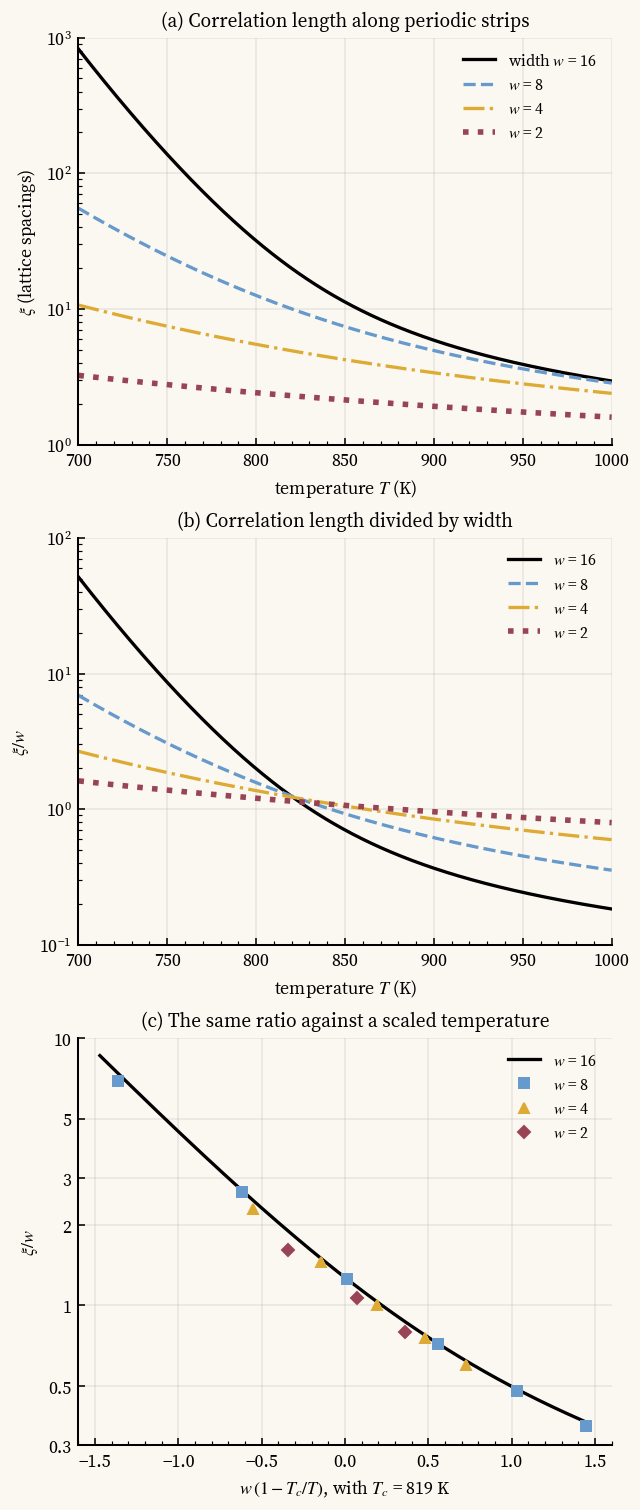

At its critical temperature $T_c$, an infinite magnet has no characteristic length. In two dimensions, the correlation between two spins a distance $r$ apart then falls as a power,

$$G(r)\propto r^{-\eta},$$

and the exponent $\eta$ says how slowly. No panel above shows a power law, and no strip in them is more than sixteen spins wide. Even so, $\eta$ can be read from the figure, using a single height.

The curves come from the exact transfer-matrix solution of the Ising model on a square lattice, with the same coupling along both axes. Each strip is infinitely long and $w$ spins wide, closed on itself around its width. Along such a strip, correlations decay exponentially at every temperature above zero, as $e^{-x/\xi}$ at large distance $x$, and panel (a) shows the correlation length $\xi$. The coupling, 31.1 meV, is a model choice that places $T_c$ at 819 K.

Now follow the black curve in panel (b) from left to right. It starts as the highest of the four and ends as the lowest. On the cold side, widening the strip raises $\xi/w$; on the hot side, widening lowers it. Between the two lies a temperature at which width hardly matters. There the infinite system offers no length of its own, so once the strip is much wider than a lattice spacing, $\xi$ can only be proportional to $w$. What remains is to find what the constant of proportionality means.

**From the plane to the strip.** At $T_c$ the correlations of this model are, at large distances, covariant under conformal maps, which stretch space by different amounts at different places but preserve angles. One such map turns the plane into a strip closed around its width. Circles about the origin become rings around the strip, and a step $x$ along the strip corresponds to multiplying the radius in the plane by

$$R=e^{2\pi x/w}.$$

Over this change of radius, the power law contributes a factor $R^{-\eta}$. But circles of every radius become rings of the same length $w$, so the map shrinks the neighbourhood of the far spin by a factor proportional to $R$. Each of the two spins carries half of the exponent $\eta$, and correcting for the shrinkage at this one gives back $R^{\eta/2}$. Together,

$$G\propto R^{-\eta/2}=e^{-\pi\eta x/w}.$$

The power law has become an exponential. Comparing it with $e^{-x/\xi}$ gives

$$\frac{\xi}{w}=\frac{1}{\pi\eta}\qquad\text{at } T=T_c .$$

**The estimate.** Panel (c) is the best place to take the reading. Its horizontal axis measures the distance from $T_c$, magnified by the width, so $T_c$ lies at zero for every strip, and the vertical scale is more open than in (b). Start with the narrowest strip. A straight line between the first two diamonds passes zero at about 1.15, which gives

$$\eta\approx\frac{1}{\pi\times1.15}\approx0.28 .$$

Now read the height of the black line at zero and repeat the division. The exact exponent of the two-dimensional Ising model is $\eta=1/4$, and your result should lie within a few per cent of it. With your value you can also work out something far outside the range of these strips: the factor by which the critical correlation in the infinite plane weakens when the distance grows from 10 to 1000 lattice spacings. It is $100^{-\eta}$, a loss of only about a factor of three.

**What limits the precision.** The diamonds lie below the black line because a strip two spins wide still feels the lattice. The squares for $w=8$ almost touch the line, so this error fades quickly with width. A second error grows with width, however, and it matters whenever $T_c$ is not known exactly.

Its size follows from the slope of the black line. Between $-0.5$ and $0.5$ on the horizontal axis, $\xi/w$ falls from about 2.3 to about 0.76, so its logarithm changes by

$$\ln\frac{2.3}{0.76}\approx1.1$$

per unit. Suppose that $T_c$ is taken 5 K too high. For $w=16$ the reading is then made at about $16\times5/819\approx0.10$ instead of at zero. The height comes out about 11% too low, and $\eta$ correspondingly too large. For $w=2$ the same mistake shifts the reading by only about 0.01 and changes the result by roughly 1%.

Panel (b) shows this trade directly. Find the point where the black curve meets the dotted one. It lies about 5 K above $T_c$, and at that temperature both strips have the same $\xi/w$ and therefore yield the same, too large, $\eta$. An error of 5 K has cancelled the whole advantage of a strip eight times as wide. A wider strip brings the height at $T_c$ closer to its universal value, but it also makes the curve steeper there, so the temperature has to be known more accurately in proportion to the width.

The calculation behind this needed 0.06 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
